\section*{Optimum deep level for two-step trap-assisted tunnelling}

An electron in a reverse-biased junction can cross the gap in two elastic steps: from the valence band into a deep level, then from the level into the conduction band. A level near the conduction band makes the second step easy and the first one hard; a level near the valence band does the reverse. The derivation finds the depth at which the series current peaks, and the exponent that governs this peak. At each point marked \emph{Predict}, write down your own answer before you read on.

\subsection*{1. Premises and conventions}

Electron energy is counted upwards, $q>0$ is the elementary charge, and $F>0$ is the magnitude of the electric field. The trap depth $E_t$ is measured downwards from the conduction-band edge at the position of the trap, with $0<E_t<E_g$. The premises are these.

\begin{enumerate}
\item The field is uniform over the whole tunnelling path, and the motion is one-dimensional along the field.
\item Both steps are elastic. The potential of the trap itself is left out of the barriers.
\item Between trap and conduction band the decay constant follows from a parabolic band of effective mass $m_e$. Between valence band and trap it follows from a parabolic band of effective mass $m_h$.
\item Each step has the rate $\nu e^{-S}$, where $S$ is the WKB exponent of its barrier. The attempt rate $\nu$ is the same for both steps and does not depend on $E_t$ or $F$.
\item The valence states that feed the trap are full, and the conduction states that receive the electron are empty. A trap holds at most one transferable electron, and no other transition changes its occupation.
\item The traps form a sheet of areal density $n_s$ and act independently.
\end{enumerate}

Put the trap at $z=0$ and its level at energy zero. Let the band edges fall towards positive $z$:
\begin{equation}
E_c(z)=E_t-qFz,\qquad E_v(z)=E_t-E_g-qFz .
\label{edges}
\end{equation}
At $z=0$ the conduction edge lies $E_t$ above the level and the valence edge lies $E_g-E_t$ below it, as the definition of the depth requires.

\subsection*{2. The two barriers}

\paragraph{Predict.} At which positions does an electron of energy zero meet the two band edges? On which side of the trap does each lie?

\paragraph{Answer.} Setting each edge in \eqref{edges} to zero gives
\begin{equation}
z_c=\frac{E_t}{qF}>0,\qquad z_v=-\frac{E_g-E_t}{qF}<0 .
\label{turning}
\end{equation}
The electron therefore comes from the left, stops at the trap and leaves to the right. The two path lengths add up to $E_g/(qF)$, whatever the depth of the trap.

To the right of the trap the electron lies below the conduction edge by $E_t-qFz$. This deficit falls linearly from $E_t$ to zero, so the barrier is triangular. Its decay constant is $\kappa_e=\sqrt{2m_e(E_t-qFz)}/\hbar$, and the WKB exponent is
\begin{equation}
S_e=2\int_0^{z_c}\frac{\sqrt{2m_e(E_t-qFz)}}{\hbar}\,dz .
\end{equation}
Substitute $u=E_t-qFz$, with $dz=-du/(qF)$. The limits become $E_t$ and $0$, and reversing them removes the minus sign:
\begin{equation}
S_e=\frac{2\sqrt{2m_e}}{\hbar qF}\int_0^{E_t}u^{1/2}\,du
=\frac{4\sqrt{2m_e}}{3\hbar qF}\,E_t^{3/2}.
\label{Se}
\end{equation}

\paragraph{Predict.} Write down the exponent of the first step without a new integration. Which two symbols change?

\paragraph{Answer.} To the left of the trap the electron lies above the valence edge by $E_g-E_t+qFz$. This distance rises linearly from zero at $z_v$ to $E_g-E_t$ at the trap. The barrier is again a triangle, of height $E_g-E_t$ and mass $m_h$, so
\begin{equation}
S_h=2\int_{z_v}^{0}\frac{\sqrt{2m_h(E_g-E_t+qFz)}}{\hbar}\,dz
=\frac{4\sqrt{2m_h}}{3\hbar qF}\,(E_g-E_t)^{3/2}.
\label{Sh}
\end{equation}

\subsection*{3. The series current}

Let $r_h=\nu e^{-S_h}$ be the rate at which an empty trap is filled from the valence band, and $r_e=\nu e^{-S_e}$ the rate at which a filled trap is emptied into the conduction band. Let $f$ be the probability that the trap is filled.

\paragraph{Predict.} Does the steady transfer rate carry the factor $e^{-(S_e+S_h)}$, as for two barriers crossed in one event?

\paragraph{Answer.} The steps are separate events, linked by the occupation of the trap. An empty trap fills at the mean rate $r_h(1-f)$ and a filled trap empties at the mean rate $r_ef$. In the steady state these are equal:
\begin{equation}
r_h(1-f)=r_ef\quad\Longrightarrow\quad f=\frac{r_h}{r_e+r_h}.
\label{occ}
\end{equation}
The transfer rate per trap is then
\begin{equation}
R=r_ef=\frac{r_er_h}{r_e+r_h}
=\frac{1}{1/r_e+1/r_h}
=\frac{\nu}{e^{S_e}+e^{S_h}} .
\label{R}
\end{equation}
The product $r_er_h$ does carry the summed exponent, but the denominator takes one of the two factors away again. What adds up is the mean waiting times $1/r_e$ and $1/r_h$. The current density is $J=qn_sR$. Since $q$, $n_s$ and $\nu$ do not depend on $E_t$, the current peaks where the sum $e^{S_e}+e^{S_h}$ is smallest.

\subsection*{4. There is one peak}

Use the fractional depth $x=E_t/E_g$, with $0<x<1$, and define
\begin{equation}
\lambda_i=\frac{4\sqrt{2m_i}}{3\hbar qF}\,E_g^{3/2},\qquad i=e,h .
\label{lambda}
\end{equation}
Equations \eqref{Se} and \eqref{Sh} become $S_e=\lambda_ex^{3/2}$ and $S_h=\lambda_h(1-x)^{3/2}$. The sum to be minimised is $D(x)=e^{S_e}+e^{S_h}$, with the derivative
\begin{equation}
D'(x)=\frac32\left[\lambda_e\sqrt{x}\,e^{S_e}-\lambda_h\sqrt{1-x}\,e^{S_h}\right].
\label{Dp}
\end{equation}

\paragraph{Predict.} Can $D'$ vanish at more than one depth? Look at how each of the two terms changes as $x$ grows.

\paragraph{Answer.} The first term in the bracket grows with $x$, because both $\sqrt{x}$ and $S_e$ do. The term that is subtracted shrinks, because both $\sqrt{1-x}$ and $S_h$ do. Hence $D'$ increases strictly. It is negative at $x=0$, where the first term vanishes, and positive at $x=1$, where the second one vanishes. So $D'$ has one zero, which is the minimum of $D$ and the peak of the current. Call its position $x_{\rm pk}$.

Setting the bracket to zero, taking logarithms and using $\lambda_h/\lambda_e=\sqrt{m_h/m_e}$ gives the peak condition
\begin{equation}
S_e-S_h=\frac12\ln\frac{m_h(1-x)}{m_ex}.
\label{peak}
\end{equation}

\subsection*{5. The balance depth}

The exponents in \eqref{peak} are proportional to $1/F$, while the logarithm does not contain $F$. This suggests looking first at the depth $x_0$ where the exponents, and with them the two rates, are equal.

\paragraph{Predict.} Suppose $m_h>m_e$. Must the level at balance lie nearer to the conduction band or to the valence band?

\paragraph{Answer.} The heavier mass gives the larger exponent at equal barrier height, so the hole-side barrier must be the lower one. The level lies nearer to the valence band. In formulas, $S_e=S_h$ means
\begin{equation}
\sqrt{m_e}\,x_0^{3/2}=\sqrt{m_h}\,(1-x_0)^{3/2}.
\end{equation}
Both sides are positive. Raising them to the power $2/3$ gives $m_e^{1/3}x_0=m_h^{1/3}(1-x_0)$, a linear equation with the solution
\begin{equation}
x_0=\frac{m_h^{1/3}}{m_e^{1/3}+m_h^{1/3}},\qquad
E_t^{*}=E_g\,\frac{m_h^{1/3}}{m_e^{1/3}+m_h^{1/3}} .
\label{x0}
\end{equation}
Insert $x_0$ into $S_e=\lambda_ex^{3/2}$. Since $(m_h^{1/3})^{3/2}=\sqrt{m_h}$, the common exponent is
\begin{equation}
S^{*}=\frac{4\sqrt2\,E_g^{3/2}}{3\hbar qF}\,
\frac{\sqrt{m_em_h}}{\left(m_e^{1/3}+m_h^{1/3}\right)^{3/2}} .
\label{Sstar}
\end{equation}
The expression does not change when the masses are exchanged, as it must for an exponent shared by both steps.

\subsection*{6. How the balance depth bounds the peak}

\paragraph{Predict.} At balance, $R=\frac12\nu e^{-S^*}$. By what factor could another depth improve on this?

\paragraph{Answer.} By less than two. As $x$ grows, $S_e$ rises and $S_h$ falls, and they cross at $x_0$. At every depth the larger of the two is therefore at least $S^*$. The sum $e^{S_e}+e^{S_h}$ exceeds its larger term, so $R<\nu e^{-S^*}$ at every depth. The peak, in turn, is at least as high as the value at balance. Together,
\begin{equation}
\frac12\,\nu e^{-S^*}\le R(x_{\rm pk})<\nu e^{-S^*} .
\label{bounds}
\end{equation}
Taking logarithms, $\ln[\nu/R(x_{\rm pk})]$ lies between $S^*$ and $S^*+\ln2$. The exponent of the peak current is thus $S^*$ up to a term of at most $\ln 2$, at every field for which the premises hold.

\subsection*{7. Where the peak lies}

\paragraph{Predict.} Put $x=x_0$ into the peak condition \eqref{peak}. For which masses is it satisfied?

\paragraph{Answer.} The left side is zero. From \eqref{x0}, $(1-x_0)/x_0=(m_e/m_h)^{1/3}$, so the right side is
\begin{equation}
\frac12\ln\left[\frac{m_h}{m_e}\left(\frac{m_e}{m_h}\right)^{1/3}\right]
=\frac13\ln\frac{m_h}{m_e}.
\label{rhs}
\end{equation}
It vanishes for equal masses and for no others. With unequal masses the peak is displaced from the balance depth. To find the displacement, divide \eqref{peak} by $S^*$:
\begin{equation}
\left(\frac{x}{x_0}\right)^{3/2}-\left(\frac{1-x}{1-x_0}\right)^{3/2}
=\frac{1}{2S^*}\ln\frac{m_h(1-x)}{m_ex}.
\label{scaled}
\end{equation}
The left side contains no field. It vanishes at $x_0$ and has there the slope
\begin{equation}
\frac32\left(\frac1{x_0}+\frac1{1-x_0}\right)=\frac{3}{2x_0(1-x_0)}>0 .
\label{slope}
\end{equation}
Treat $1/S^*$ as a small parameter. Both sides of \eqref{scaled} are smooth near $x_0$ and the slope \eqref{slope} is not zero, so the implicit function theorem gives a smooth solution that starts from $x_0$ at $1/S^*=0$. Section 4 showed that the peak condition has one solution, so this solution is the peak. To first order the slope times the displacement equals the value \eqref{rhs} divided by $S^*$, hence
\begin{equation}
x_{\rm pk}=x_0+\frac{2x_0(1-x_0)}{9S^*}\ln\frac{m_h}{m_e}
+O\!\left(\frac1{S^{*2}}\right).
\label{shift}
\end{equation}
Since $S^*\propto1/F$, the leading displacement is proportional to the field. Equation \eqref{x0} therefore gives the depth of peak current in the limit $F\to0$ at fixed masses and gap, and for equal masses it gives this depth at every field. For $m_h>m_e$ the displacement is positive: the peak lies farther below the conduction band than the balance depth.

\paragraph{Predict.} At balance the trap is filled half of the time. Is it also half filled at the peak when the masses differ?

\paragraph{Answer.} By \eqref{occ}, $f/(1-f)=r_h/r_e=e^{S_e-S_h}$. At the peak \eqref{peak} fixes this exponent, and as $F\to0$ it tends to the value \eqref{rhs}. Therefore
\begin{equation}
\frac{f}{1-f}\to\left(\frac{m_h}{m_e}\right)^{1/3},\qquad f\to x_0 .
\label{fpeak}
\end{equation}
The occupation at the peak tends to the fractional depth of the level itself.

\subsection*{8. Equal masses}

Let $m_e=m_h=m$. Equation \eqref{x0} gives $x_0=1/2$, and the peak sits at midgap. As a reference take one triangular barrier of height $E_g$ and mass $m$, in the same field. By the integral in \eqref{Se} its exponent is
\begin{equation}
S_0=\frac{4\sqrt{2m}}{3\hbar qF}\,E_g^{3/2}.
\end{equation}

\paragraph{Predict.} The midgap trap halves the barrier height. Is the exponent halved as well?

\paragraph{Answer.} It falls further. Halving the height of a triangle at fixed field also halves its length. The length contributes a factor $1/2$, and the square root in the decay constant contributes $2^{-1/2}$:
\begin{equation}
S^*=2^{-3/2}S_0,\qquad R(x_{\rm pk})=\frac{\nu}{2}\exp\!\left(-2^{-3/2}S_0\right).
\label{equal}
\end{equation}
The sum of the two exponents is $2S^*=2^{-1/2}S_0$. The series current contains $S^*$ alone, because the waiting times add.

\subsection*{9. Illustration: a carbon-related acceptor in reverse-biased GaN}

At 300 K the gap of wurtzite GaN is 3.44 eV (compiled value, Wing 2021). The field is set to 0.3 V/nm. The model uses the assumed masses $m_e=$ 0.2 $m_0$ and $m_h=$ 1 $m_0$, with $m_0$ the free-electron mass, an assumed attempt rate of 10¹³ s$^{-1}$ and an assumed trap density of 10¹² cm$^{-2}$. The carbon-related acceptor is represented by an assumed level 0.9 eV above the valence edge, which is a depth of 2.54 eV below the conduction edge. The numbers below are results of this model.

The tunnelling path $E_g/(qF)$ is 11.5 nm long, and the field is taken as uniform over it. Equation \eqref{x0} gives $x_0=$ 0.631 and the balance depth $E_t^*=$ 2.17 eV. The common exponent \eqref{Sstar} is $S^*=$ 32.6.

\paragraph{Predict.} The assumed carbon level lies deeper than $E_t^*$. Which of its two steps limits the current?

\paragraph{Answer.} Its exponents are $S_e=$ 41.2 and $S_h=$ 19.4, so the escape to the conduction band is the slow step. The results from \eqref{R} and $J=qn_sR$ are:

\begin{center}
\begin{tabular}{lcc}
Level & $R$ (s$^{-1}$) & $J$ (A/cm$^2$)\\
\hline
Balance depth $E_t^*$ & 0.0360 & 5.77 × 10⁻⁹\\
Peak of the series current & 0.0373 & 5.97 × 10⁻⁹\\
Assumed carbon level & 1.25 × 10⁻⁵ & 2.01 × 10⁻¹²\\
\end{tabular}
\end{center}

Solving \eqref{peak} numerically places the peak 8.71 meV below the balance depth; the first-order term of \eqref{shift} gives 8.80 meV. The peak rate is 1.03 times the rate at balance, within the factor of two set by \eqref{bounds}. A level at the balance depth carries 2870 times the current of the assumed carbon level.

The series rate $R$ lies below both step rates, $r_h$ and $r_e$, and away from their crossing it follows the slower of the two. All three are plotted against the trap depth at a field of 0.3 V/nm, with the gap of 3.44 eV, the masses $m_e=$ 0.2 $m_0$ and $m_h=$ 1 $m_0$, and the attempt rate of 10¹³ s$^{-1}$ held fixed. The peak of $R$ stands close to the balance depth, while the assumed carbon level lies on the falling branch set by the escape to the conduction band.

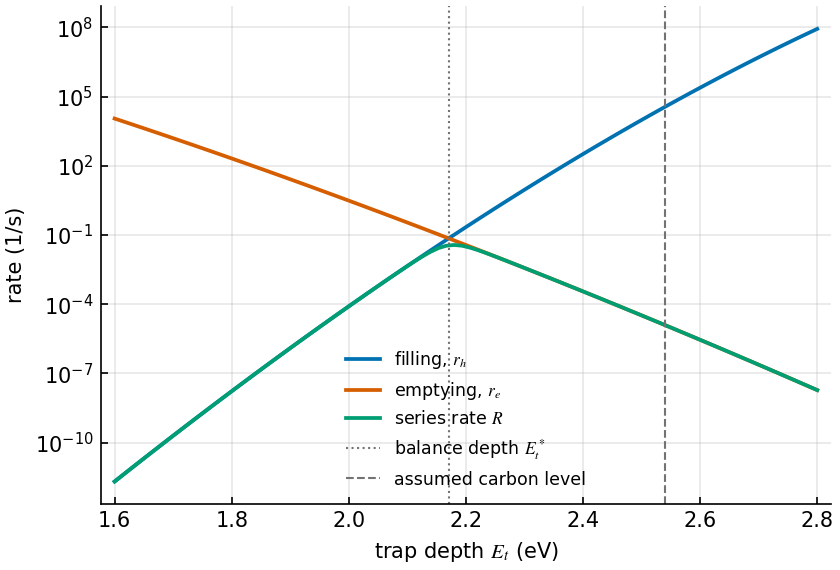

